# Carrier transport limit in separate-confinement quantum-well lasers

**Aim.** Find the small-signal modulation response of a laser whose carriers cross a separate-confinement heterostructure (SCH) layer before they enter the quantum well. Then find the slope $K$ that links damping to the square of the resonance frequency.

## 1. Premises and conventions

1. Carriers enter the outer edge of one SCH layer of thickness $L_s$, cross it by ambipolar diffusion (coefficient $D_a$), and are captured at the well. Recombination in the SCH and storage in the opposite SCH layer are left out.
2. The SCH layer is represented by one reservoir. Its carriers reach the well with mean time $\tau_s$. Well carriers escape into it with mean time $\tau_e$, and an escaped carrier returns with the same mean time $\tau_s$ as an injected one.
3. One optical mode, one well density. Spontaneous emission into the mode is left out.
4. The gain is $g=G(N)/(1+\varepsilon S)$, with $G$ linear in $N$ around the bias point and slope $a=dG/dN$.
5. Perturbations vary as $e^{i\omega t}$. Write $s=i\omega$.

Symbols:

- $N$: carriers in the well per well volume.
- $M$: carriers in the reservoir, also divided by the **well** volume. With this choice no volume ratio appears in the exchange terms.
- $S$: photons per mode volume, where mode volume = well volume$/\Gamma$.
- $J$: injected carriers per well volume and time, proportional to the current.
- $\tau_p$: photon lifetime. $v_g$: group velocity.
- $R(N)$: recombination rate in the well apart from stimulated emission, with $1/\tau_n=dR/dN$ at bias.

## 2. The transport time

Put the well at $x=0$ and the injecting edge at $x=L_s$. Let $n(x)$ be the amplitude of the density and $F(x)=D_a\,dn/dx$ the flux amplitude toward the well. To find the delivery time, switch escape off. Diffusion gives

$$ s\,n=D_a\frac{d^2n}{dx^2},\qquad F(0)=v_c\,n(0), $$

where $v_c$ is a capture velocity. With $\kappa=\sqrt{s/D_a}$ the solution is

$$ n(x)=n(0)\left[\cosh\kappa x+\frac{v_c}{D_a\kappa}\sinh\kappa x\right]. $$

Differentiate, set $x=L_s$, and divide by $F(0)$:

$$ \frac{F(L_s)}{F(0)}=\cosh\kappa L_s+\frac{D_a\kappa}{v_c}\sinh\kappa L_s . $$

Expand to first order in $s=D_a\kappa^2$:

$$ \frac{F(L_s)}{F(0)}=1+s\left[\frac{L_s^2}{2D_a}+\frac{L_s}{v_c}\right]+O(s^2). $$

A reservoir that empties with time $\tau_s$ delivers the fraction $1/(1+s\tau_s)$ of a modulated input. The two descriptions agree to first order in $s$ if

$$ \boxed{\tau_s=\frac{L_s^2}{2D_a}+\tau_{cap}},\qquad \tau_{cap}=\frac{L_s}{v_c}. $$

Thus $\tau_{cap}$ is the capture time of the whole layer, not of a carrier already located at the well.

## 3. Rate equations

Counting carriers and photons under the premises:

$$ \frac{dM}{dt}=J-\frac{M}{\tau_s}+\frac{N}{\tau_e} $$

$$ \frac{dN}{dt}=\frac{M}{\tau_s}-\frac{N}{\tau_e}-R(N)-\frac{v_gG(N)S}{1+\varepsilon S} $$

$$ \frac{dS}{dt}=\frac{\Gamma v_gG(N)S}{1+\varepsilon S}-\frac{S}{\tau_p} $$

In the steady state with $S_0>0$ the photon equation fixes the gain:

$$ \frac{\Gamma v_gG(N_0)}{1+\varepsilon S_0}=\frac1{\tau_p}. $$

## 4. Linearisation

Write $J=J_0+J_1e^{i\omega t}$, and likewise for $M$, $N$, $S$. Define two rates:

$$ u=\frac{v_gaS_0}{1+\varepsilon S_0},\qquad p=\frac{\varepsilon S_0}{\tau_p(1+\varepsilon S_0)}. $$

The stimulated rate $v_gGS/(1+\varepsilon S)$ has these derivatives at bias:

- with respect to $N$: $u$;
- with respect to $S$: $v_gG(N_0)/(1+\varepsilon S_0)^2=1/[\Gamma\tau_p(1+\varepsilon S_0)]$, by the steady-state condition.

**Photons.** The coefficient of $S_1$ is

$$ \frac{1}{\tau_p(1+\varepsilon S_0)}-\frac1{\tau_p}=-p, $$

so $(s+p)S_1=\Gamma uN_1$.

**Reservoir.** $(s+1/\tau_s)M_1=J_1+N_1/\tau_e$, hence

$$ \frac{M_1}{\tau_s}=\frac{J_1+N_1/\tau_e}{1+s\tau_s}. $$

**Well.** Insert this in the linearised well equation. The exchange terms in $N_1$ combine as

$$ \frac{N_1}{\tau_e}\left[\frac1{1+s\tau_s}-1\right]=-s\,\frac{\tau_s/\tau_e}{1+s\tau_s}\,N_1 . $$

This term is proportional to $s$, so it joins the time derivative:

$$ \left[s\,\chi(s)+\frac1{\tau_n}+u\right]N_1+\frac{S_1}{\Gamma\tau_p(1+\varepsilon S_0)}=\frac{J_1}{1+s\tau_s},\qquad \chi(s)=1+\frac{\tau_s/\tau_e}{1+s\tau_s}. $$

Meaning: a change of $N$ forces a change of the reservoir population, so more carriers must be supplied per unit change of $N$.

Eliminate $N_1=(s+p)S_1/(\Gamma u)$:

$$ S_1=\frac{\Gamma u\,J_1}{(1+s\tau_s)\,\mathcal D(s)},\qquad \mathcal D(s)=\left[s\chi(s)+\frac1{\tau_n}+u\right](s+p)+\frac{u}{\tau_p(1+\varepsilon S_0)}. $$

No approximation has been made since the rate equations except linearisation.

## 5. Quasi-static reservoir

Take $\omega\tau_s\ll1$ and replace $\chi(s)$ by its value at $s=0$:

$$ \boxed{\chi=1+\frac{\tau_s}{\tau_e}} $$

Multiply out $\mathcal D$. The two terms in $u$ without $s$ add up simply:

$$ up+\frac{u}{\tau_p(1+\varepsilon S_0)}=\frac{u}{\tau_p}\,\frac{\varepsilon S_0+1}{1+\varepsilon S_0}=\frac u{\tau_p}. $$

Therefore $\mathcal D=\chi\,(s^2+\gamma s+\omega_R^2)$ with

$$ \omega_R^2=\frac1\chi\left(\frac u{\tau_p}+\frac p{\tau_n}\right),\qquad \gamma=\frac u\chi+p+\frac1{\chi\tau_n}. $$

Setting $\tau_s=0$ gives the laser without transport, for which $\chi=1$. Transport thus replaces $a$ by $a/\chi$ and $\tau_n$ by $\chi\tau_n$ in $\omega_R^2$ and $\gamma$. The gain-compression rate $p$ is unchanged.

Normalise to the response at zero frequency, $H(\omega)=[S_1/J_1]_\omega/[S_1/J_1]_0$:

$$ \boxed{H(\omega)=\frac1{1+i\omega\tau_s}\;\frac{\omega_R^2}{\omega_R^2-\omega^2+i\omega\gamma}} $$

Two separate effects:

- $\tau_s$ gives a low-pass factor. It contains no $S_0$, so a higher photon density does not shift it.
- $\tau_s/\tau_e$ lowers the effective differential gain.

## 6. The K factor

Let $y=S_0/(1+\varepsilon S_0)$. Then $u=v_gay$ and $p=\varepsilon y/\tau_p$, so

$$ \omega_R^2=\frac{v_ga\,y}{\chi\tau_p}\left(1+\frac{\varepsilon}{v_ga\tau_n}\right),\qquad \gamma-\frac1{\chi\tau_n}=y\left(\frac{v_ga}{\chi}+\frac{\varepsilon}{\tau_p}\right). $$

Both are proportional to $y$. Eliminating $y$ with $f_R=\omega_R/2\pi$ gives a straight line for fixed material parameters:

$$ \gamma=Kf_R^2+\frac1{\chi\tau_n},\qquad K=4\pi^2\,\frac{\tau_p+\chi\varepsilon/(v_ga)}{1+\varepsilon/(v_ga\tau_n)} . $$

For $\varepsilon/(v_ga)\ll\tau_n$ the denominator becomes 1:

$$ \boxed{K=4\pi^2\left[\tau_p+\frac{\chi\,\varepsilon}{v_ga}\right]} $$

Transport raises $K$ through the compression term, by the factor $\chi$ on that term.

## 7. What the quasi-static step drops

The identity

$$ s\chi(s)=s\chi-\frac{s^2\tau_s^2}{\tau_e(1+s\tau_s)} $$

shows the term left out of $\mathcal D/\chi$:

$$ -\frac{(s+p)\,s^2\tau_s^2}{\chi\tau_e(1+s\tau_s)} . $$

For $\omega\tau_s\ll1$ and $p\tau_s\ll1$ its imaginary part is $i\omega\,(\omega^2\tau_s^2/\chi\tau_e)$ to leading order. This is extra damping $\omega^2\tau_s^2/(\chi\tau_e)$. At $\omega=\omega_R$ it adds to $K$

$$ \Delta K=4\pi^2\,\frac{\tau_s^2}{\chi\tau_e}=4\pi^2\,\tau_s\,\frac{\chi-1}\chi . $$

The boxed $K$ therefore also requires

$$ \tau_s\,\frac{\chi-1}{\chi}\ll\tau_p+\frac{\chi\varepsilon}{v_ga}. $$

## 8. Numerical illustration

Model laser with SCH layers of $L_s=$ 70 nm. All other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $D_a$ | 10 cm²/s |
| $\tau_{cap}$ | 0.5 ps |
| $\tau_e$ | 50 ps |
| $\tau_p$ | 2 ps |
| $\tau_n$ | 1 ns |
| $v_g$ | 8 × 10⁷ m/s |
| $a$ | 6 × 10⁻¹⁶ cm² |
| $\varepsilon$ | 1.5 × 10⁻¹⁷ cm³ |
| $S_0$ | 10¹⁵ cm⁻³ |

**Transport.** The diffusion part is $L_s^2/(2D_a)=$ 2.45 ps. Adding capture gives $\tau_s=$ 2.95 ps, hence $\chi=$ 1.059. The low-pass factor has its corner at $1/(2\pi\tau_s)=$ 54.0 GHz.

**Resonance.** $f_R=$ 7.53 GHz and $\gamma=$ 12.8 ns⁻¹.

**K factor.**

$$ K=4\pi^2\left[\tau_p+\frac{\chi\varepsilon}{v_ga}\right] $$

gives 0.210 ns. With $\chi=1$ it would be 0.202 ns.

**Bandwidth.** Define the bandwidth by $|H|^2=1/2$. With $x=\omega/\omega_R$ it solves

$$ \left(1+x^2\omega_R^2\tau_s^2\right)\left[(1-x^2)^2+x^2\frac{\gamma^2}{\omega_R^2}\right]=2 . $$

The root is $x=$ 1.52, so the bandwidth is 11.5 GHz. The same laser with $\tau_s=0$ and $\chi=1$ has 11.9 GHz at the same $S_0$.

Transport lowers the resonance peak and moves the crossing with $|H|^2=1/2$ to lower frequency, slightly for $L_s=$ 70 nm and more strongly for a layer twice as thick. The curves show $|H|^2$ in decibels against frequency, with the full $\chi(s)$ for the two layers and with $\tau_s=0$, $\chi=1$ for the laser without transport. The photon density is held at $S_0=$ 10¹⁵ cm⁻³ and the other parameters are those of the table, except that $\tau_{cap}=L_s/v_c$ doubles with the thickness to 1.00 ps.

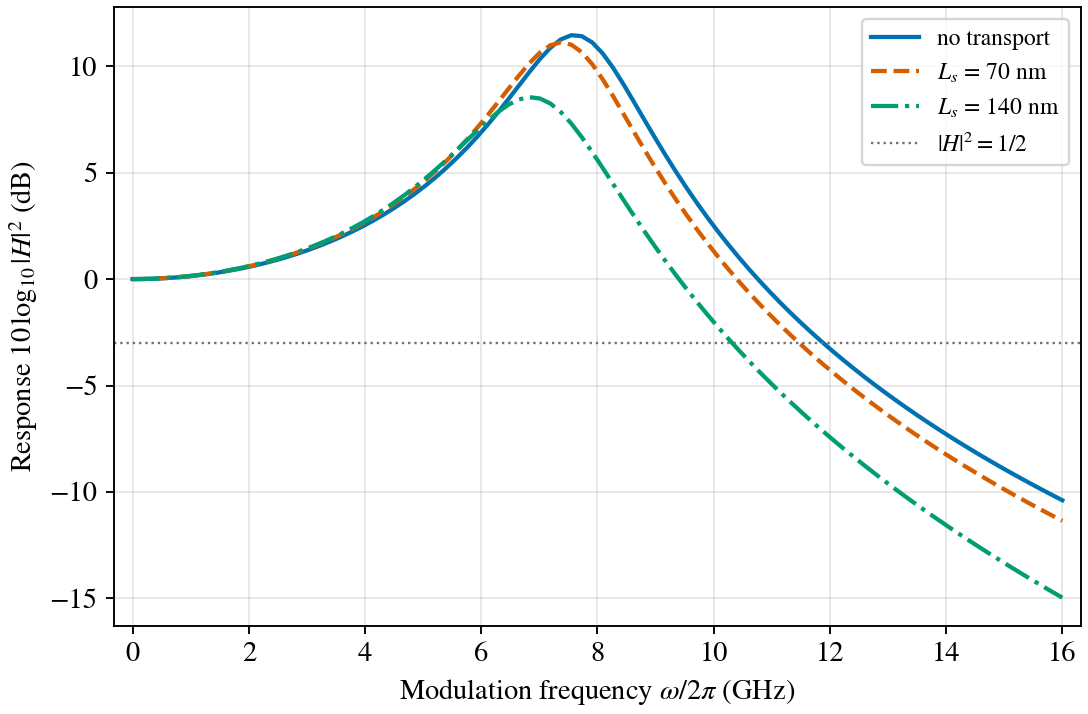

**Check of the conditions.**

- $\omega\tau_s=$ 0.213 at the band edge, and $p\tau_s=$ 0.0218.
- $\varepsilon/(v_ga\tau_n)=$ 0.00313.
- $\Delta K=$ 0.00649 ns, less than a twentieth of $K$.
- Solving $|H|^2=1/2$ with the full $\chi(s)$ gives 11.5 GHz, within one percent of the quasi-static bandwidth.

For this model laser, transport through the SCH layer raises $K$ and lowers the bandwidth at fixed photon density.